\section{Space-charge resistance of an avalanching junction}

The electrons that carry the current of an avalanching $p^+n$ junction take a finite time to cross its depletion layer, and while they are there they cancel part of the donor charge. If the peak field is fixed, the field then falls more slowly with depth, and the voltage across the layer rises with the current. For a one-sided layer of area $A$, permittivity $\varepsilon$ and width $W_0$ at the onset of breakdown, crossed at the saturated drift velocity $v$, the differential resistance at small current is
\begin{equation}\label{eq:result}
R_{\mathrm{sc}}=\frac{W_0^2}{2\varepsilon vA}.
\end{equation}
Under the premises below, a model that puts all the mobile charge on one site gives this resistance exactly, including the factor $1/2$.

\subsection{Premises and conventions}

The junction is planar, with the $p^+$ side at $x<0$ and the $n$ side at $x>0$. We use SI units, write $q>0$ for the elementary charge, and count the reverse voltage $V$ and the reverse current $I$ as positive. The field points from the $n$ side to the $p^+$ side. We let $E(x)$ be its component along $-x$, so that $E$ is positive in the layer and drives electrons toward $+x$. The donor density $N$ is uniform unless a profile $N(x)$ is written.

\begin{enumerate}
\item The depletion layer occupies $0<x<W$, its donors are fully ionised, and its edge $W$ is the first point at which $E$ vanishes. No voltage drops in the $p^+$ side, the neutral $n$ region or the contacts.
\item All electron--hole pairs are made in an avalanche zone of zero thickness at $x=0$, which holds the field there at $E(0)=E_m$ whatever the current. The holes leave directly into the $p^+$ side, so the mobile charge in the layer consists of electrons.
\item The electrons drift at the constant velocity $v$ all the way to the edge, without diffusion, recombination or further generation.
\item The state is steady and the temperature is fixed. The peak field $E_m$, the velocity $v$ and the built-in voltage $V_{\mathrm{bi}}$ are assumed constants of the model.
\end{enumerate}

With $n(x)$ the electron density, Gauss's law and the total potential drop $U$ across the layer read
\begin{equation}\label{eq:gauss}
\varepsilon\frac{dE}{dx}=-q\,(N-n),\qquad
U=V+V_{\mathrm{bi}}=\int_0^W E\,dx .
\end{equation}
Because $V_{\mathrm{bi}}$ is constant, $dV/dI=dU/dI$.

At the onset of breakdown the current and $n$ tend to zero. The field then falls linearly from $E_m$ to zero, and the width and the potential drop are
\begin{equation}\label{eq:onset}
W_0=\frac{\varepsilon E_m}{qN},\qquad
U_0=\frac{E_mW_0}{2}=\frac{qNW_0^2}{2\varepsilon}.
\end{equation}
The breakdown voltage is $V_B=U_0-V_{\mathrm{bi}}$. We measure currents against the current that electrons of density $N$ would carry at velocity $v$:
\begin{equation}\label{eq:scale}
I_0=qNvA,\qquad j=\frac{I}{I_0}.
\end{equation}
Dividing $U_0$ by $I_0$ removes the donor density and leaves $W_0^2/(2\varepsilon vA)$. To prove Eq.~\eqref{eq:result} for uniform doping, it is therefore enough to show that $U/U_0$ has slope one as a function of $j$ at $j=0$.

\subsection{The one-site model}

A model with no place to store electrons has $U=U_0$ at every current and hence no resistance, so the smallest useful model has one site. We take the site to be a plane at $x=\theta W$, with $0<\theta<1$, that carries the charge $-Q$. The donors remain a continuous background, and the edge $W$ is free to move.

\paragraph{Charge on the site.}
The avalanche zone fills the site at the rate $I$. An electron stays in the layer for the transit time $\tau=W/v$, so we let the site empty at the rate $Q/\tau$. In the steady state the two rates balance:
\begin{equation}\label{eq:charge}
I=\frac{Q}{\tau},\qquad Q=\frac{IW}{v}.
\end{equation}

\paragraph{Position of the site.}
An electron that leaves $x=0$ at time zero is at $x=vt$ at time $t$. Its position averaged over the transit is
\begin{equation}\label{eq:mean}
\frac{1}{\tau}\int_0^\tau vt\,dt=\frac{W}{2}.
\end{equation}
Placing the site at this mean position sets $\theta=1/2$. We carry $\theta$ through the algebra as a free number, so that its part in the result stays visible.

\paragraph{Field and width.}
By Eq.~\eqref{eq:gauss} the field falls with slope $-qN/\varepsilon$ on both sides of the site and jumps upward by $Q/(\varepsilon A)$ across it. With $H$ the unit step function,
\begin{equation}\label{eq:field1}
E_1(x)=E_m-\frac{qNx}{\varepsilon}+\frac{Q}{\varepsilon A}\,H(x-\theta W).
\end{equation}
Between the avalanche zone and the site the field keeps its zero-current form, because $E_m$ is fixed. The edge condition $E_1(W)=0$ gives
\begin{equation}\label{eq:edge}
qNA\,(W-W_0)=Q .
\end{equation}
The layer thus widens until the newly uncovered donors balance the charge on the site. Equations~\eqref{eq:scale} and \eqref{eq:charge} give $Q=jqNAW$, so that $W-W_0=jW$ and
\begin{equation}\label{eq:width}
W=\frac{W_0}{1-j},\qquad
\frac{Q}{\varepsilon A}=E_m\,\frac{j}{1-j}.
\end{equation}
Neither quantity depends on the position of the site.

\paragraph{Voltage.}
The step in Eq.~\eqref{eq:field1} acts over the distance $(1-\theta)W$ from the site to the edge. Integrating the field gives
\begin{equation}\label{eq:three}
U=E_mW-\frac{qNW^2}{2\varepsilon}+\frac{Q\,(1-\theta)W}{\varepsilon A}.
\end{equation}
By Eqs.~\eqref{eq:onset} and \eqref{eq:width}, the three terms in units of $U_0$ are $2/(1-j)$, $-1/(1-j)^2$ and $2j(1-\theta)/(1-j)^2$. Their sum is
\begin{equation}\label{eq:theta}
U=U_0\,\frac{1-2\theta j}{(1-j)^2}.
\end{equation}
The slope of $U/U_0$ at $j=0$ is $2(1-\theta)$, which in physical units is
\begin{equation}\label{eq:slope}
\left.\frac{dV}{dI}\right|_{I=0}=(1-\theta)\,\frac{W_0^2}{\varepsilon vA}.
\end{equation}
For $\theta=1/2$ this is Eq.~\eqref{eq:result}. One factor of $W_0$ comes from the transit time, which sets the stored charge per unit current. The remaining factor $W_0/2$ is the mean distance between that charge and the edge of the layer.

From here on the single site is at $\theta=1/2$. One factor of $1-j$ then cancels in Eq.~\eqref{eq:theta}, and the solution at finite current is
\begin{equation}\label{eq:iv}
V=\frac{U_0}{1-j}-V_{\mathrm{bi}},\qquad
\frac{dV}{dI}=\frac{R_{\mathrm{sc}}}{(1-j)^2}=\frac{W^2}{2\varepsilon vA}.
\end{equation}

\paragraph{Range of the solution.}
The first premise requires a positive field everywhere before the edge. The fields just before and just behind the site are
\begin{equation}\label{eq:sides}
E_-=E_m\,\frac{1-2j}{2(1-j)},\qquad
E_+=\frac{E_m}{2(1-j)}.
\end{equation}
The field falls from $E_m$ to $E_-$ in the first half of the layer and from $E_+$ to zero in the second. The one-site model therefore meets its premises for $0\le j<1/2$.

\paragraph{Resistance as a time over a capacitance.}
To first order in the current, the added charges are $-Q$ on the site and $+Q$ at the edge, a distance $W_0/2$ apart. The charge on the $p^+$ side is fixed by $E_m$ and does not change. If $C_0=\varepsilon A/W_0$ is the depletion capacitance at onset, the two added charges sit on a capacitance $2C_0$ and raise the voltage by $Q/(2C_0)$. With $Q=I\tau_0$ and $\tau_0=W_0/v$, the resistance is
\begin{equation}\label{eq:rc}
R_{\mathrm{sc}}=\frac{\tau_0}{2C_0}.
\end{equation}
The product $R_{\mathrm{sc}}C_0$ is half the transit time, independent of the area.

\subsection{Comparison with the continuous layer}

We now drop the site and let the electrons spread through the layer. In the steady state the same current crosses every plane, so the density is uniform, $n=I/(qvA)=jN$. The net charge density is $qN(1-j)$, and Eq.~\eqref{eq:gauss} gives
\begin{equation}\label{eq:fieldc}
E_c(x)=E_m\left[1-(1-j)\,\frac{x}{W_0}\right].
\end{equation}
For $0\le j<1$ this field vanishes at $W=W_0/(1-j)$. The profile is a triangle of height $E_m$ and base $W$, so $U=E_mW/2=U_0/(1-j)$. These are Eqs.~\eqref{eq:width} and \eqref{eq:iv} again. Over its whole range the one-site model gives exactly the width and the voltage of the continuous layer, to all orders in the current.

The two fields are different. Subtracting Eq.~\eqref{eq:fieldc} from Eq.~\eqref{eq:field1} leaves
\begin{equation}\label{eq:diff}
E_1(x)-E_c(x)=\frac{Q}{\varepsilon A}\left[H\!\left(x-\frac{W}{2}\right)-\frac{x}{W}\right].
\end{equation}
This difference vanishes at both ends of the layer, so the models share the peak field and the edge. It is odd about the midpoint, so its integral vanishes and the models share the voltage. Its largest magnitude is $Q/(2\varepsilon A)$, reached on either side of the site.

\subsection{Why one site is enough}

Take any electron distribution and any donor profile, and define the total mobile charge and its centroid by
\begin{equation}\label{eq:defs}
Q=qA\int_0^W n\,dx,\qquad
\bar x=\frac{qA}{Q}\int_0^W x\,n\,dx .
\end{equation}
Integrate Gauss's law across the layer once as it stands and once after multiplying by $x$. Since $E(W)=0$, an integration by parts turns the integral of $x\,dE/dx$ into $-U$. The two results are
\begin{equation}\label{eq:moments}
\varepsilon E_m=q\int_0^W N\,dx-\frac{Q}{A},\qquad
\varepsilon U=q\int_0^W xN\,dx-\frac{Q\bar x}{A}.
\end{equation}
The first equation fixes the width and the second fixes the voltage. The electrons enter them through the two numbers $Q$ and $\bar x$ and through nothing else. A single site has two adjustable properties, its charge and its position, and Eqs.~\eqref{eq:charge} and \eqref{eq:mean} give both the values that they have in the continuous layer.

Adding sites leaves the voltage unchanged if it preserves these two numbers. Divide the layer into $M$ equal cells, and put site $k$ at $x_k=(k-1+\theta)W/M$, with $k=1,\dots,M$ and the offset $\theta$ free again. Let each site pass its charge onward at the rate $Mv/W$ per unit charge. In the steady state the current $I$ flows through every link, so each site holds $IW/(Mv)$ and the total is still $Q=IW/v$. The centroid is the mean of the positions:
\begin{equation}\label{eq:chain}
\frac{\bar x}{W}=\frac{1}{M}\sum_{k=1}^{M}\frac{k-1+\theta}{M}
=\frac12+\frac{2\theta-1}{2M}.
\end{equation}
By Eq.~\eqref{eq:moments} the chain has the voltage of a single site at $\bar x$. For uniform doping we may therefore replace $\theta$ in Eq.~\eqref{eq:slope} by $\bar x/W$, which gives the small-current resistance of the chain,
\begin{equation}\label{eq:rm}
R_M=R_{\mathrm{sc}}\left(1+\frac{1-2\theta}{M}\right).
\end{equation}
With the sites at the cell centres, $R_M=R_{\mathrm{sc}}$ for every $M$. Any other offset leaves an error that decreases as $1/M$. For centred sites, Eq.~\eqref{eq:diff} holds within each cell with $Q/M$ in place of $Q$ and the cell width in place of $W$. The extra sites thus reduce the largest field error to $Q/(2M\varepsilon A)$ and leave the current--voltage curve as it was.

\subsection{The general statement}

The resistance keeps its form when the doping is not uniform. Let $\sigma=I/(vA)$ be the magnitude of the mobile charge density, and let $N(x)$ be continuous with $qN(x)>\sigma$ throughout the layer, including its edge. Inserting $Q/A=\sigma W$ and $\bar x=W/2$ in Eq.~\eqref{eq:moments} and differentiating with respect to $\sigma$ at fixed $E_m$ gives
\begin{equation}\label{eq:deriv}
\bigl[qN(W)-\sigma\bigr]\frac{dW}{d\sigma}=W,\qquad
\varepsilon\frac{dU}{d\sigma}=W\bigl[qN(W)-\sigma\bigr]\frac{dW}{d\sigma}-\frac{W^2}{2}.
\end{equation}
The first relation turns the right-hand side of the second into $W^2-W^2/2$. The doping drops out, and
\begin{equation}\label{eq:general}
\frac{dV}{dI}=\frac{W^2}{2\varepsilon vA},
\end{equation}
where $W$ is the width at the operating current. Equation~\eqref{eq:result} is the limit $I\to0$, in which $W\to W_0$. The one-site model obeys the same pair of equations \eqref{eq:moments}, so it reproduces Eq.~\eqref{eq:general} for any such profile as long as its field stays positive up to the edge.

As an example, replace the uniform density $N$ by the graded profile $\tfrac23N(1+x/W_0)$, keeping $E_m$ and the scales $W_0$, $U_0$ and $I_0$ of the uniform junction. With $w=W/W_0$ and $j<2/3$, Eq.~\eqref{eq:moments} becomes
\begin{equation}\label{eq:graded}
w^2+(2-3j)\,w=3,\qquad
\frac{U}{U_0}=\frac23w^2+\frac49w^3-jw^2 .
\end{equation}
At zero current $w=1$ and $U=10U_0/9$, so the graded junction has the same width as the uniform one and a higher breakdown voltage. Its edge moves more slowly, with $dw/dj=3/4$ instead of $1$. The slope of $U/U_0$ is nevertheless $(4/3+4/3)(3/4)-1=1$, and the resistance is again $R_{\mathrm{sc}}$.

The same formula holds if the edge cannot move. Replace the edge condition of the first premise by a heavily doped $n^+$ region that begins at a fixed depth $W$ and takes no voltage, with the field positive up to that depth. The electrons add $\sigma x/\varepsilon$ to the field, and hence $\sigma W^2/(2\varepsilon)$ to the voltage. A site at the midpoint adds $QW/(2\varepsilon A)$, which is the same amount. In this case Eq.~\eqref{eq:general} holds with constant $W$, and the voltage is linear in the current.

\subsection{Numbers for a 30 V silicon junction}

Take a uniformly doped silicon $p^+n$ junction with $V_B=30$~V and $A=0.01\,\mathrm{mm^2}$ at $300$~K. The static dielectric constant is $\varepsilon/\varepsilon_0=11.7$ (compiled value, Ioffe Institute). We assume a peak field $E_m=400\,\mathrm{kV/cm}$, a saturated velocity $v=100\,\mu\mathrm{m/ns}$ and a built-in voltage $V_{\mathrm{bi}}=0.9$~V. The results below rest on these three assumed parameters and belong to the model.

The potential drop at onset is $U_0=30.9$~V. Equation~\eqref{eq:onset} then gives the width $W_0=1.545\,\mu\mathrm{m}$ and the donor density $N=1.67 \times 10^{16}\,\mathrm{cm^{-3}}$, and Eq.~\eqref{eq:scale} gives $I_0=2.68$~A. The transit time is $\tau_0=15.45$~ps and the depletion capacitance is $C_0=0.671$~pF. The three expressions for the resistance agree:
\begin{equation}\label{eq:number}
R_{\mathrm{sc}}=\frac{W_0^2}{2\varepsilon vA}=\frac{U_0}{I_0}=\frac{\tau_0}{2C_0}=11.5\,\Omega .
\end{equation}

The table lists the one-site solution, Eqs.~\eqref{eq:width} and \eqref{eq:iv}, beside the linear law $V_{\mathrm{lin}}=V_B+R_{\mathrm{sc}}I$. Every row has $j<1/2$, so it is also the solution of the continuous layer.

\begin{center}
\begin{tabular}{cccccc}
\hline
$I$ (A) & $j$ & $W$ ($\mu$m) & $V$ (V) & $V_{\mathrm{lin}}$ (V) & $dV/dI$ ($\Omega$)\\
\hline
$0.01$ & $0.0037$ & $1.55$ & $30.12$ & $30.12$ & $11.6$\\
$0.1$ & $0.0373$ & $1.60$ & $31.20$ & $31.15$ & $12.4$\\
$0.5$ & $0.1864$ & $1.90$ & $37.08$ & $35.76$ & $17.4$\\
$1$ & $0.3728$ & $2.46$ & $48.37$ & $41.52$ & $29.3$\\
\hline
\end{tabular}
\end{center}

In the last row the site holds $Q=24.6$~pC. The three terms of Eq.~\eqref{eq:three} are $98.54$~V, $-78.56$~V and $29.29$~V, and they sum to $U=49.3$~V. The triangle of the continuous layer has the same area, $E_mW/2=49.3$~V. The one-site field jumps from $E_-=81\,\mathrm{kV/cm}$ to $E_+=319\,\mathrm{kV/cm}$ at the midpoint, and the continuous field there is the mean of the two, $200\,\mathrm{kV/cm}$.

The area that the one-site field loses against the continuous field before the midpoint is exactly regained behind it, so the two give the same voltage. The figure shows both fields against depth at $I=1$~A, together with the field at onset, all with the same peak $E_m=400\,\mathrm{kV/cm}$. The one-site field follows the onset line up to the site, jumps there, and reaches zero with the continuous field at $W=2.46\,\mu\mathrm{m}$, well beyond the onset width $W_0=1.545\,\mu\mathrm{m}$.

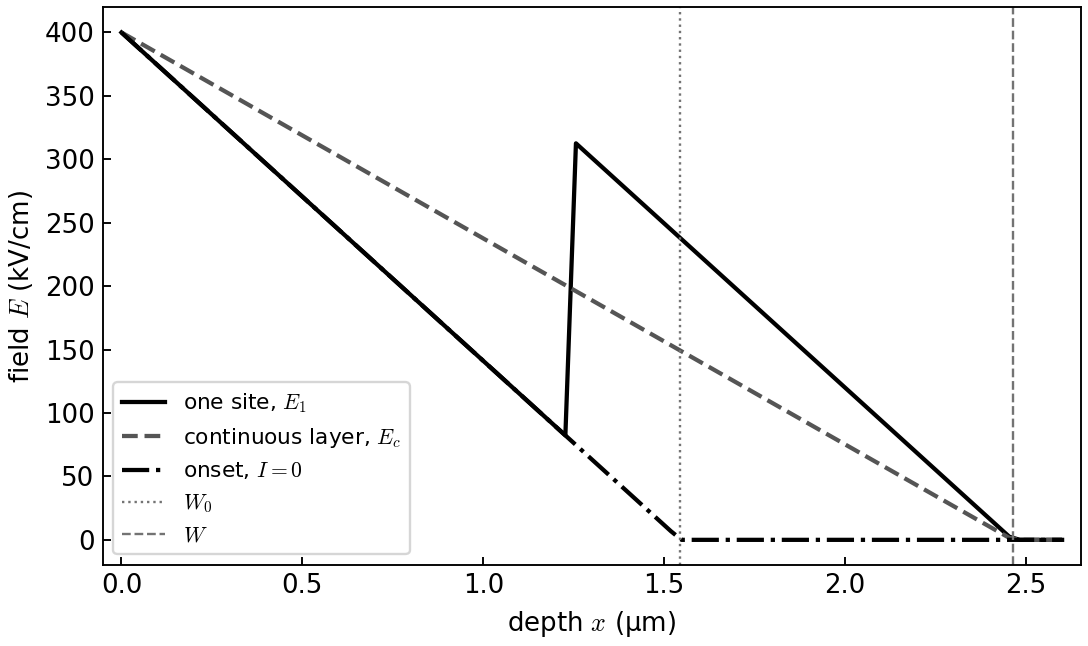

Equation~\eqref{eq:iv} also says what a small current is. The voltage rise above breakdown is $U_0j/(1-j)$, whereas the linear law gives $U_0j$, so
\begin{equation}\label{eq:short}
\frac{V_{\mathrm{lin}}-V_B}{V-V_B}=1-j .
\end{equation}
The linear law falls short of the rise by the fraction $j$, which is $3.7$ percent at $0.1$~A and $37$ percent at $1$~A.

\subsection{Area needed at a discharge current}

Suppose that the junction must carry a discharge current $I$, treated as steady and isothermal according to the fourth premise, while its voltage stays at or below a limit $V_{\max}>V_B$. Write $U_{\max}=V_{\max}+V_{\mathrm{bi}}$. By Eq.~\eqref{eq:iv} the limit requires $j\le1-U_0/U_{\max}$, and hence
\begin{equation}\label{eq:area}
A\ge A_{\min}=\frac{I}{qNv}\,\frac{U_{\max}}{V_{\max}-V_B}.
\end{equation}
The linear law would ask for $A_{\mathrm{lin}}=IU_0/[qNv\,(V_{\max}-V_B)]$, which is too small by the factor $U_0/U_{\max}$. For $I=1$~A and $V_{\max}=40$~V the model needs $A_{\min}=0.0152\,\mathrm{mm^2}$, against $A_{\mathrm{lin}}=0.0115\,\mathrm{mm^2}$. At the minimum area $j=0.244$, which lies within the range of the one-site model.

Eliminating the width with $W_0=2U_0/E_m$ gives the resistance--area and resistance--capacitance products of the uniformly doped junction:
\begin{equation}\label{eq:products}
R_{\mathrm{sc}}A=\frac{2U_0^2}{\varepsilon vE_m^2},\qquad
R_{\mathrm{sc}}C_0=\frac{U_0}{vE_m}.
\end{equation}
For the model junction the second product is $7.725$~ps. At fixed $E_m$ and $v$, halving the resistance by doubling the area doubles the capacitance, and a junction with twice the potential drop $U_0$ needs four times the area and twice the capacitance to keep the same space-charge resistance.